Vacuum lens at 40.68 MHz: what changes its depth?

QUESTION
A SiH₄/H₂ deposition reactor has a plasma gap of uniform height g = 25 mm. Above it, a vacuum lens of depth h(r) is recessed into the upper electrode. The lens runs out to zero depth at the rim, R = 0.5 m, and makes the sheath field independent of radius. How must the centre depth h(0) change if one of these is altered and the lens is redesigned?

A. The frequency is doubled to 81.36 MHz.
B. The lens is filled with a model dielectric of assumed permittivity ε_r = 4.
C. The plasma gap is doubled.
D. Both sheaths become twice as wide, equally at every radius.

PREMISES
• The electrodes are perfect conductors, the slope of the lens is gentle, and g + h is much smaller than R and the wavelength.
• The skin effect is weak: H_φ is the same at every height.
• The sheaths act as vacuum capacitors of total width S, the same at every r. The voltage across the plasma bulk is neglected, as is the thickness of the wall between plasma and lens.
• Phasors vary as exp(jωt), and k₀ = ω/c.

THE RULE
A uniform sheath field E₀ means a uniform axial current density jωD₀, with D₀ = ε₀E₀. Ampère's law gives

H_φ = jωD₀r/2.

The voltage between the electrodes is

V(r) = (D₀/ε₀)[S + h(r)/ε_r].

Faraday's law, with zero tangential field on both electrodes, gives

dV/dr = jωμ₀(g + h)H_φ = −ω²μ₀D₀r(g + h)/2.

S is constant and drops out of dV/dr, so

dh/dr = −(ε_r k₀²r/2)(g + h),
g + h(r) = [g + h(0)] exp(−ε_r k₀²r²/4).

With h(R) = 0:

h(0) = g[exp(q) − 1], q = ε_r k₀²R²/4.

REASONING FIRST
The voltage is higher at the centre than at the rim. The lens takes up this surplus, so that the sheaths do not.

A. Deeper, by more than a factor of 4. At fixed D₀, H_φ grows as ω and the voltage it induces as ω². The surplus would quadruple at unchanged height, but the deeper lens also encloses more magnetic flux.

B. Deeper, by the same factor as in A. At the same D₀, the field in the lens falls by the factor ε_r, so each millimetre takes up less voltage. In q, multiplying ε_r by 4 is equivalent to doubling ω.

C. Deeper, by a factor of 2. The equation for h is linear in the heights: doubling g and h together satisfies it again.

D. No change. At fixed D₀, wider sheaths raise V by the same amount at every radius and leave dV/dr alone.

THEN THE NUMBERS
In the starting design, q = 0.0454 and h(0) = 1.16 mm.

A. q = 0.182; h(0) = 4.98 mm, a factor of 4.29.
B. q = 0.182; h(0) = 4.98 mm, a factor of 4.29.
C. q = 0.0454; h(0) = 2.32 mm, a factor of 2.
D. q = 0.0454; h(0) = 1.16 mm, unchanged.

Filling the lens with this dielectric therefore costs as much depth as doubling the frequency, while a change of sheath width calls for no new lens under these premises.

Setting h(R) = 0 in the solution for g + h(r) fixes the depth at every radius, not only at the centre. The profiles are plotted for R = 0.5 m, with f = 40.68 MHz, g = 25 mm and a vacuum lens except where a case alters one of these. A and B need the same lens shape, C is twice as deep as the starting design all the way out to the rim, and D keeps the original profile.

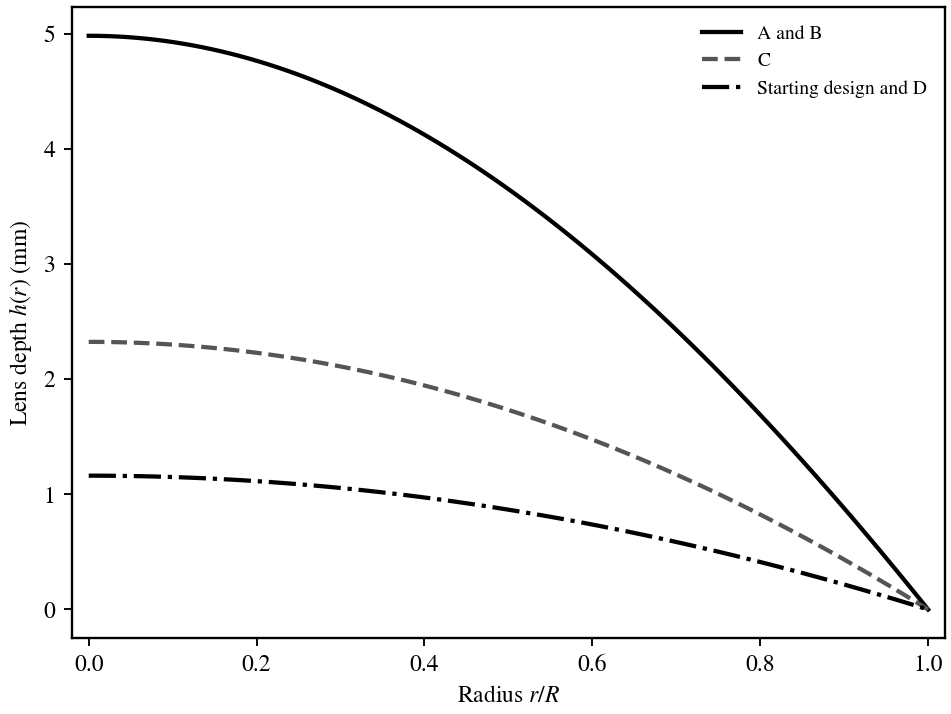

